\section*{Conductivity and viscosity of a melt from Hartmann-damped convection}

\subsection*{Problem}

A model melt, standing for indium antimonide, fills a wide, flat ampoule between rigid, electrically insulating plates at $z=\pm h$, with $h=5$ mm. Gravity, $g=9.81$ m/s$^2$, acts along $-z$, and a uniform field $B$ points along $+z$. The temperature rises along $x$ with gradient $G$. The model has the assumed density $\rho=6500$ kg/m$^3$ and the assumed expansion coefficient $\beta=1.0 \times 10^{-4}$ K$^{-1}$.

The following readings were made up for this exercise and rounded. The speeds $v_1$ and $v_2$ are directed toward the cold end.

\begin{center}
\begin{tabular}{ll}
\hline
Field $B$ & $(0.300\pm0.003)$ T\\
Gradient $G$ & $(1.00\pm0.02)$ K/mm\\
Speed $v_1$ at $z_1=2.5$ mm & $(0.193\pm0.002)$ mm/s\\
Speed $v_2$ at $z_2=h-\ell$ & $(0.223\pm0.002)$ mm/s\\
Wall distance $\ell$ & $(0.150\pm0.005)$ mm\\
\hline
\end{tabular}
\end{center}

The errors are independent standard deviations; treat the other inputs as error-free.

(a) Derive the velocity profile and its strong-field form. (b) Infer the electrical conductivity $\sigma$ and the dynamic viscosity $\mu$. (c) Propagate the errors to first order. (d) Find the wall distance at which the error of $v_2$ affects $\mu$ least.

\subsection*{Solution}

\textbf{(a) Profile.} We take steady, parallel Boussinesq flow $u(z)\,\mathbf e_x$ far from the ends and sides, with constant properties, no slip, and temperature $T_0+Gx+\theta(z)$. The induced magnetic field is neglected. The closed ampoule carries no net volume flux and no net current through a vertical section.

Ohm's law gives $j_y=\sigma(E_y-uB)$. The electric field is curl-free and independent of $x$ and $y$, so $E_y$ is constant. Zero net current and zero net flux then require $E_y=0$, and the Lorentz force density is $-\sigma B^2u\,\mathbf e_x$. The momentum balances are
\begin{equation}
\partial_x p=\mu u''-\sigma B^2u,\qquad
\partial_z p=-\rho g\,[1-\beta(Gx+\theta)].
\end{equation}
The second gives $\partial_z\partial_xp=\rho g\beta G$, whatever $\theta(z)$ is. Hence
\begin{equation}
\mu u''-\sigma B^2u=\rho g\beta Gz+C.
\end{equation}
Define the core shear rate, the layer thickness and the Hartmann number by
\begin{equation}
S=\frac{\rho g\beta G}{\sigma B^2},\qquad
\delta=\frac1B\sqrt{\frac{\mu}{\sigma}},\qquad
\mathrm{Ha}=\frac h\delta .
\label{eq:def}
\end{equation}
The constant $C$ contributes a velocity proportional to $1-\cosh(z/\delta)/\cosh\mathrm{Ha}$, which has one sign across the layer. The remainder is odd in $z$, so zero flux forces $C=0$:
\begin{equation}
u(z)=S\left[h\,\frac{\sinh(z/\delta)}{\sinh\mathrm{Ha}}-z\right].
\label{eq:full}
\end{equation}
For $\mathrm{Ha}\gg1$ and $z\gg\delta$, the speed $v=-u$ in the upper half becomes
\begin{equation}
v=S\left[z-h\,e^{-(h-z)/\delta}\right].
\label{eq:layer}
\end{equation}
The core therefore has $|u|=\rho g\beta G|z|/(\sigma B^2)$, toward the cold end above the midplane and toward the hot end below it. Layers of thickness $\delta$ bring the flow to rest at the plates.

\textbf{(b) Inversion.} Suppose that $z_1$ lies in the core, so that $S=v_1/z_1=0.0772$ s$^{-1}$. Equation~\eqref{eq:layer} at $z_2$ then gives
\begin{equation}
q\equiv e^{-\ell/\delta}=1-\frac{\ell}{h}-r,\qquad
r=\frac{z_1v_2}{hv_1}.
\label{eq:q}
\end{equation}
The data yield $r=0.578$ and $q=0.392$. Since $0<q<1$, there is one positive solution $\delta=\ell/L$, with $L=-\ln q=0.936$. Thus $\delta=0.160$ mm and $\mathrm{Ha}=31.2$. The term dropped at $z_1$ has the relative size $(h/z_1)e^{-(h-z_1)/\delta}=3.4 \times 10^{-7}$, which confirms the supposition.

The height $z/h$ runs from the midplane to the upper plate in the plot, which compares the speed $v=-u$ of the full profile \eqref{eq:full} with the core law $v=Sz$ for $S=0.0772$ s$^{-1}$ and $\mathrm{Ha}=31.2$. The reading $v_1$ lies on the straight part and fixes $S$. The reading $v_2$ lies on the steep drop to rest at the plate, where its shortfall from the core law fixes $\delta$.

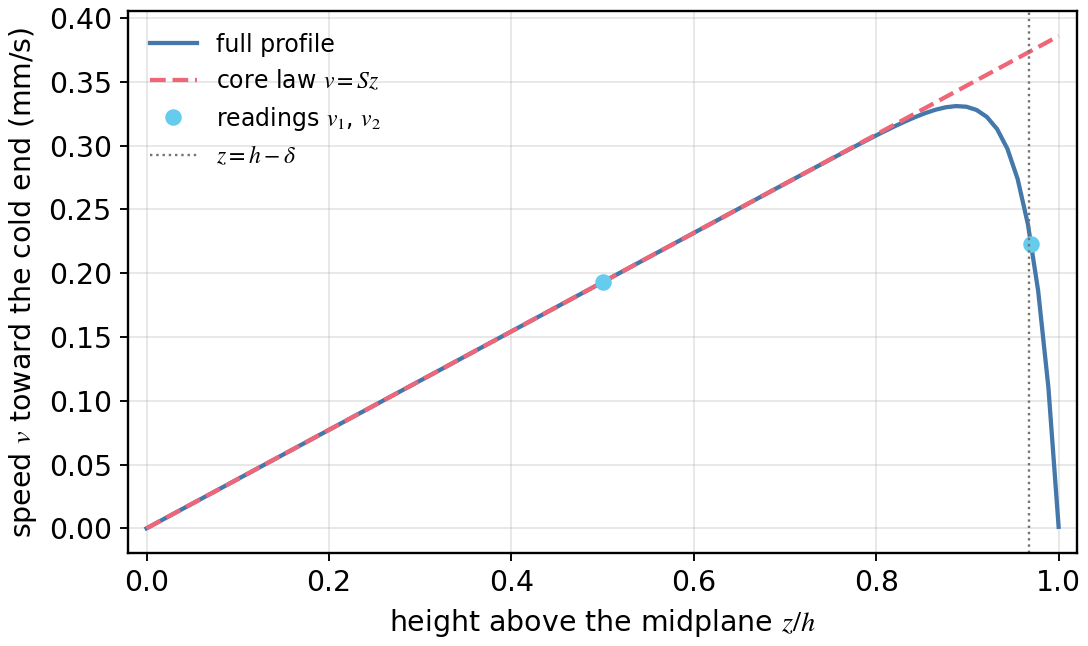

From \eqref{eq:def},
\begin{equation}
\sigma=\frac{\rho g\beta Gz_1}{B^2v_1},\qquad
\mu=\sigma B^2\delta^2=\frac{\rho g\beta Gz_1}{v_1}\,\delta^2 ,
\label{eq:inv}
\end{equation}
so $\sigma=0.918$ MS/m and $\mu=2.12$ mPa\,s.

Multiplying $\sigma$, $\mu$ and $\rho\beta$ by a common factor leaves \eqref{eq:full} unchanged. Both inferred values are therefore proportional to the assumed $\rho\beta$ and belong to the model; their ratio $B^2\delta^2$ is independent of that assumption.

\textbf{(c) Errors.} Differentiating \eqref{eq:q} and $\delta=\ell/L$ gives
\begin{equation}
\mathrm dq=-\frac{\mathrm d\ell}{h}-r\,(\mathrm d\ln v_2-\mathrm d\ln v_1),\qquad
\mathrm d\ln\delta=\mathrm d\ln\ell+\frac{\mathrm dq}{qL}.
\end{equation}
Eliminating $\mathrm dq$,
\begin{equation}
\mathrm d\ln\delta=\lambda\,\mathrm d\ln\ell+\kappa\,(\mathrm d\ln v_1-\mathrm d\ln v_2),
\end{equation}
where $\kappa=r/(qL)=1.57$ and $\lambda=1-1/(q\,\mathrm{Ha})=0.918$. Equation~\eqref{eq:inv} now gives
\begin{equation}
\mathrm d\ln\sigma=\mathrm d\ln G-\mathrm d\ln(B^2)-\mathrm d\ln v_1,
\end{equation}
\begin{equation}
\mathrm d\ln\mu=\mathrm d\ln G+(2\kappa-1)\,\mathrm d\ln v_1-2\kappa\,\mathrm d\ln v_2+2\lambda\,\mathrm d\ln\ell .
\end{equation}
The reading $v_1$ enters $\mu$ through both $S$ and $\delta$, so its two contributions are combined before squaring. The field drops out of $\mu$. With $\epsilon_X$ the relative standard deviation of $X$, independence gives
\begin{equation}
\epsilon_\sigma^2=\epsilon_G^2+4\epsilon_B^2+\epsilon_{v_1}^2,
\end{equation}
\begin{equation}
\epsilon_\mu^2=\epsilon_G^2+(2\kappa-1)^2\epsilon_{v_1}^2+4\kappa^2\epsilon_{v_2}^2+4\lambda^2\epsilon_\ell^2 .
\end{equation}
Hence $\epsilon_\sigma=3.0\,\%$ and $\epsilon_\mu=7.4\,\%$, and the result is
\begin{equation}
\sigma=(0.918\pm0.028)\ \mathrm{MS/m},\qquad
\mu=(2.12\pm0.16)\ \mathrm{mPa\,s}.
\end{equation}
The wall distance is the largest source of error in $\mu$: it supplies $69\,\%$ of the variance.

\textbf{(d) Probe position.} Since $r=v_2/(Sh)$, a fixed absolute error $s_v$ in $v_2$ contributes
\begin{equation}
2\kappa\,\frac{s_v}{v_2}=\frac{2}{Le^{-L}}\,\frac{s_v}{Sh}
\end{equation}
to $\epsilon_\mu$, in quadrature. The derivative of $Le^{-L}$ is $(1-L)e^{-L}$, so this contribution is least at $L=1$, that is, at $\ell=\delta=0.160$ mm. At the given wall distance it is $2.8\,\%$, which is $e^{L-1}/L=1.002$ times the minimum.